BORON IN A STRAINED FILM: COMMENTS ON HYDROSTATIC AND BIAXIAL STRESS

Conventions. Axis 3 is the normal of a cubic (001) film; axes 1 and 2 lie in its plane along the cube edges. Tension is positive. Biaxial stress means σ₁₁ = σ₂₂ = σ with all other components zero, and pressure means σᵢⱼ = −p δᵢⱼ. Repeated indices are summed. Stress derivatives are taken at zero stress, fixed temperature T and fixed composition; k is the Boltzmann constant and Ω the volume per lattice site. The hydrostatic activation volume is

V = −kT ∂ln D/∂p.

The sign s is +1 for a vacancy mechanism and −1 for an interstitial mechanism.

Premises. The solute is dilute and one kind of defect carries it. Linear elasticity holds. Attempt frequencies, jump lengths, correlation factors and electronic contributions to the defect energies do not change with stress. The defects are in equilibrium with the free (001) surface. The comments below lead to

kT ∂ln D₃₃/∂σ = (2/3)(V ∓ Ω) + (Vᵐ₁₁ + Vᵐ₂₂ − 2Vᵐ₃₃)/3,

with the upper sign for vacancies and the lower for interstitials. Vᵐ is the migration volume tensor for diffusion along axis 3, defined in Comment 3.

COMMENT 1. On the work that a film stress does on a defect

Problem. A film of volume B is held at in-plane strain ε by its substrate, and its top is free. A defect relaxes its surroundings by a total volume Vʳ, equally along the three axes. Find the part of its energy that is linear in the film stress.

Solution. Represent the relaxation by a stress-free strain λ along each axis, with 3λB = Vʳ. The elastic strain is then ε − λ in the plane and ε₃₃ − λ along the normal. The energy per volume is

w = (C₁₁/2)[2(ε − λ)² + (ε₃₃ − λ)²] + C₁₂[(ε − λ)² + 2(ε − λ)(ε₃₃ − λ)].

The free top lets ε₃₃ adjust until ∂w/∂ε₃₃ = 0, which gives

ε₃₃ − λ = −(2C₁₂/C₁₁)(ε − λ).

Inserting this leaves

w = Y(ε − λ)², Y = C₁₁ + C₁₂ − 2C₁₂²/C₁₁.

Without the defect, w = Yε². Both in-plane stresses do work when ε changes, so 2σ = dw/dε and σ = Yε. The product term in Bw is −2BYελ = −2Bσλ = −(2/3)σVʳ. The remaining defect term, BYλ², does not depend on the film stress.

The defect energy therefore shifts by −(2/3)σVʳ. This is the case σ₃₃ = 0 of the general coupling −σᵢⱼVʳᵢⱼ, which under pressure gives +pVʳ.

A single defect may relax unequally along the three axes. Its total concentration is a sum over the orientations that cubic symmetry makes equivalent. At zero stress these are equally populated, so the first derivative of the logarithm of the sum contains the mean relaxation tensor. Cubic symmetry makes that mean equal to Vʳδᵢⱼ/3, and the shift found above applies to the total concentration.

COMMENT 2. On the site that appears or disappears at the surface

Problem. Forming a vacancy moves an atom from the interior to the surface and adds one lattice site to the crystal. Forming an interstitial takes an atom from the surface and removes one site. Find how the equilibrium defect fraction c depends on p and on σ.

Solution. The site count changes the crystal volume by sΩ. Under pressure the surface moves against p, and the site change costs spΩ. Together with the relaxation, the formation energy shifts by p(sΩ + Vʳ), so that

−kT ∂ln c/∂p = sΩ + Vʳ.

In the film, the site is added or removed at a surface without traction. No external work accompanies its motion along the normal. The amount of strained crystal does change by one site, and Comment 1 gives its elastic energy as ΩYε² = Ωσ²/Y. The full shift is

−(2/3)σVʳ + sΩσ²/Y.

The second term has zero slope at σ = 0. Hence

kT ∂ln c/∂σ = (2/3)Vʳ.

The volume Ω enters the pressure derivative and is absent from the biaxial one. This is the origin of the term ∓Ω in the final relation.

The same count serves a dopant that moves as a pair with a self-interstitial. A substitutional dopant plus one surface atom forms the pair, which removes one site, so s = −1. Here c is the fraction of dopant atoms in pairs, and Vʳ is the relaxation of the pair minus that of the substitutional dopant.

COMMENT 3. On the meaning of the migration volume tensor

Problem. The mobile defect has several jumps k with displacement zₖ along axis 3. Their saddle points have different volume tensors. Which single tensor belongs in a formula for D₃₃?

Solution. Let V⁽ᵏ⁾ᵢⱼ be the volume tensor of saddle k minus the averaged tensor Vʳδᵢⱼ/3 of the stable defect. If the orientations of the stable defect are in equilibrium with one another, the jump rate per defect is, to first order in stress in the exponent,

Γₖ = Γ₀ exp(σᵢⱼV⁽ᵏ⁾ᵢⱼ/kT),

where Γ₀ is common to the symmetry-related jumps. The diffusion coefficient is proportional to c Σₖ zₖ²Γₖ. Differentiating the logarithm of the sum weights each tensor by zₖ²:

Vᵐᵢⱼ = Σₖ zₖ²V⁽ᵏ⁾ᵢⱼ / Σₖ zₖ².

The contribution of migration to kT ∂ln D₃₃/∂σ is therefore Vᵐ₁₁ + Vᵐ₂₂. Its contribution to V is the trace Vᵐ₁₁ + Vᵐ₂₂ + Vᵐ₃₃.

The weights belong to the direction of diffusion. For D₁₁ they are xₖ², with xₖ the displacement along axis 1, and the tensor must be averaged again. The superscript m thus stands for a property of the jumps and of the measured direction together.

COMMENT 4. On eliminating the relaxation volume

Problem. Combine the formation and migration terms so that the unknown Vʳ disappears.

Solution. Adding the pressure terms of Comments 2 and 3 gives

V = sΩ + Vʳ + Vᵐ₁₁ + Vᵐ₂₂ + Vᵐ₃₃.

Adding the biaxial terms gives

kT ∂ln D₃₃/∂σ = (2/3)Vʳ + Vᵐ₁₁ + Vᵐ₂₂.

Solve the first line for Vʳ and insert it in the second:

kT ∂ln D₃₃/∂σ = (2/3)(V − sΩ) − (2/3)(Vᵐ₁₁ + Vᵐ₂₂ + Vᵐ₃₃) + Vᵐ₁₁ + Vᵐ₂₂.

Each in-plane component keeps the coefficient 1 − 2/3 = 1/3, and the normal component keeps −2/3. With

A = Vᵐ₁₁ + Vᵐ₂₂ − 2Vᵐ₃₃

the result is

kT ∂ln D₃₃/∂σ = (2/3)(V − sΩ) + A/3.

For vacancies V − sΩ is V − Ω; for interstitials it is V + Ω. An isotropic migration tensor has A = 0 whatever its trace, because the trace is already contained in V.

COMMENT 5. On when the anisotropy term vanishes

Problem. All jumps have equal length and form one cubic family of N directions n. Each saddle has volume V∥ along its jump and V⊥ along both perpendicular directions. Find A for jumps along ⟨100⟩, ⟨110⟩ and ⟨111⟩.

Solution. With Δ = V∥ − V⊥, the tensor of one jump is V⊥δᵢⱼ + Δnᵢnⱼ. Since A is the trace minus three times the component 33,

A = Δ(1 − 3q), q = Σn₃⁴ / Σn₃².

The three families give:

⟨100⟩: q = 1, A = −2Δ
⟨110⟩: q = 1/2, A = −Δ/2
⟨111⟩: q = 1/3, A = 0

For ⟨111⟩ jumps each tensor has equal diagonal components, although its off-diagonal components need not vanish. Biaxial stress along the cube axes does not couple to the off-diagonal ones.

The sign of A can be bounded for every family of this kind. Since n₃² ≤ 1, q ≤ 1. Cubic symmetry gives Σn₃² = N/3, and the Cauchy–Schwarz inequality then gives q ≥ 1/3. Thus A is either zero or opposite in sign to Δ, and its magnitude is at most 2|Δ|.

COMMENT 6. On the tempting shortcut (2/3)V

Problem. Biaxial stress has the mean normal stress 2σ/3. Replacing it by the pressure p = −2σ/3 would give the slope (2/3)V. Which assumption about defect sources turns this shortcut into the result for A = 0?

Solution. Let sites be added or removed on internal planes with unit normal n. The volume tensor of the site change is sΩnᵢnⱼ, and its coupling to the biaxial stress is

−sΩσ(n₁² + n₂²) = −sΩσ(1 − n₃²).

This adds sΩ(1 − n₃²) to the slope of kT ln c. The addition vanishes for n along axis 3, in agreement with Comment 2, and equals sΩ for an in-plane normal.

Suppose that ln c follows the average over planes of all orientations with equal weight. The mean of 1 − n₃² over the sphere is 2/3, and the slope becomes

(2/3)(Vʳ + sΩ) + Vᵐ₁₁ + Vᵐ₂₂ = (2/3)V + A/3.

The shortcut therefore holds for sources averaged equally over all orientations, if A = 0. A free (001) surface has one orientation, and the slope differs from this average by −(2/3)sΩ.

The difference can reverse the sign. For A = 0 the slopes (2/3)V and (2/3)(V − sΩ) have opposite signs when V lies between 0 and sΩ. For interstitials this is the interval −Ω < V < 0: pressure then speeds diffusion up, while biaxial compression slows it down.

COMMENT 7. On boron in biaxially compressed Si-Ge on silicon

Problem. A Si-Ge film with Ge fraction 0.2 lies on (001) silicon at 1100 K. Take an assumed in-plane strain of −0.8 % and an assumed site volume of 0.02 nm³. In the model, boron moves as a pair with a self-interstitial. Its assumed hydrostatic activation volume is −0.2 Ω. The assumed jumps run along ⟨110⟩, with assumed saddle volumes V∥ = −0.1 Ω and V⊥ = 0.1 Ω. Find the ratio of D₃₃ in the film to its value in the same alloy without stress.

Solution. The compiled elastic constants are C₁₁ = 165.64 GPa and C₁₂ = 63.94 GPa for Si (Oses 2018), and C₁₁ = 129 GPa and C₁₂ = 48 GPa for Ge (Råsander 2015). The model interpolates them linearly in the Ge fraction and uses them at the stated temperature. This gives

C₁₁ = 158 GPa, C₁₂ = 60.8 GPa, Y = 172 GPa.

The film stress is σ = Yε = −1.38 GPa; the negative sign denotes compression.

For the interstitial mechanism s = −1, so V − sΩ = V + Ω = 0.800 Ω. Comment 5 gives A = −Δ/2 = 0.100 Ω. The slope is

kT ∂ln D₃₃/∂σ = (2/3)(V + Ω) + A/3 = 0.567 Ω.

With this slope held constant up to the film stress,

ln(D₃₃/D₀) = slope × σ/(kT) = −1.03,
D₃₃/D₀ = 0.357.

Here D₀ is the coefficient of the unstressed alloy. The compression lowers D₃₃ in the model, as if the activation energy had risen by 97.6 meV.

Check through the separate parts. Comment 4 gives Vʳ = V + Ω − (V∥ + V⊥ + V⊥) = 0.700 Ω. Formation then contributes (2/3)Vʳ = 0.467 Ω to the slope. Migration contributes Vᵐ₁₁ + Vᵐ₂₂ = V⊥ + (V∥ + V⊥)/2 = 0.100 Ω. Their sum is 0.567 Ω, the slope found above.

Check of two omitted terms. The elastic energy of the removed surface site would add Ωσ²/(YkT) = 0.0145 to ln(D₃₃/D₀). The stretched jump length along the normal would add 2 ln(1 + ε₃₃) = 0.0122, with ε₃₃ = −2C₁₂ε/C₁₁. Each is less than one twentieth of the magnitude of ln(D₃₃/D₀).

Three comparisons show what the signs do, with all other model parameters kept:

Pressure p = −2σ/3 on the unstrained alloy: D/D₀ = 1.27
Biaxial film, sources averaged over all orientations: D₃₃/D₀ = 1.20
Biaxial film, free surface, vacancy mechanism with the same V: D₃₃/D₀ = 4.03

All three ratios exceed 1, whereas the interstitial mechanism with a free surface gives a ratio below 1. Pressure data for V thus do not fix even the sign of the film effect in this model until the mechanism and the orientation of the defect source are specified.

The plot below shows D₃₃/D₀ for the film with a free surface, and D/D₀ under the pressure p = −2σ/3, against V/Ω at T = 1100 K and σ = −1.38 GPa, with the saddle volumes kept. At the assumed V = −0.2 Ω, only the interstitial film curve lies below 1. The two film curves cross 1 at widely separated values of V, and between these crossings the mechanism decides whether the compression slows diffusion down or speeds it up.

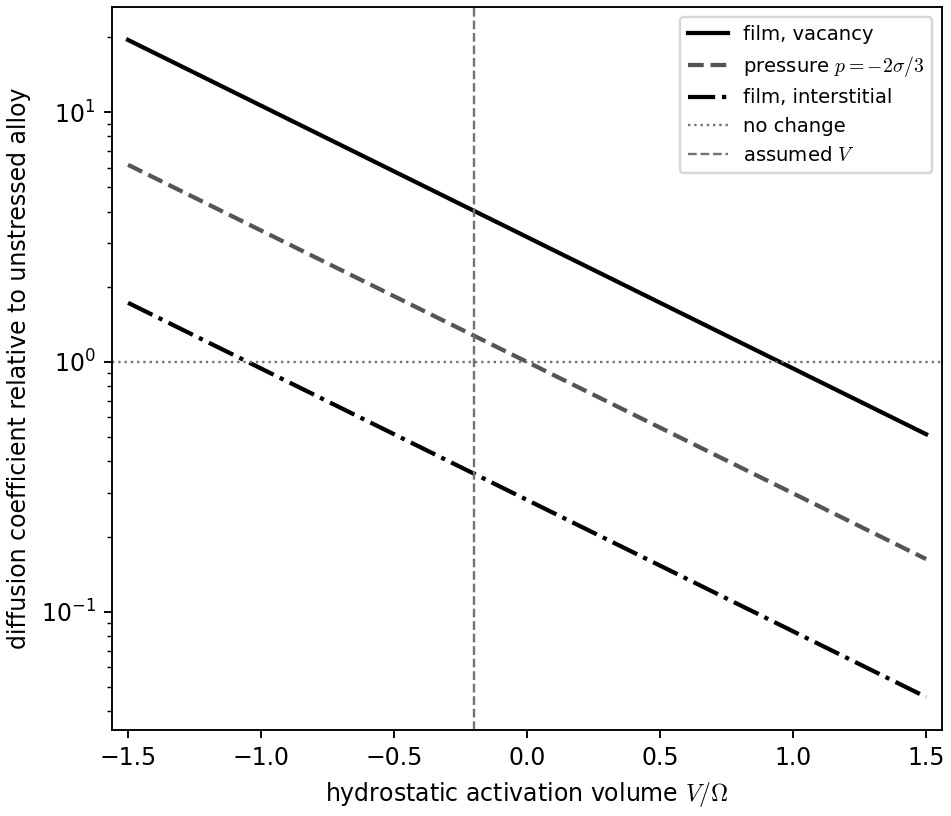

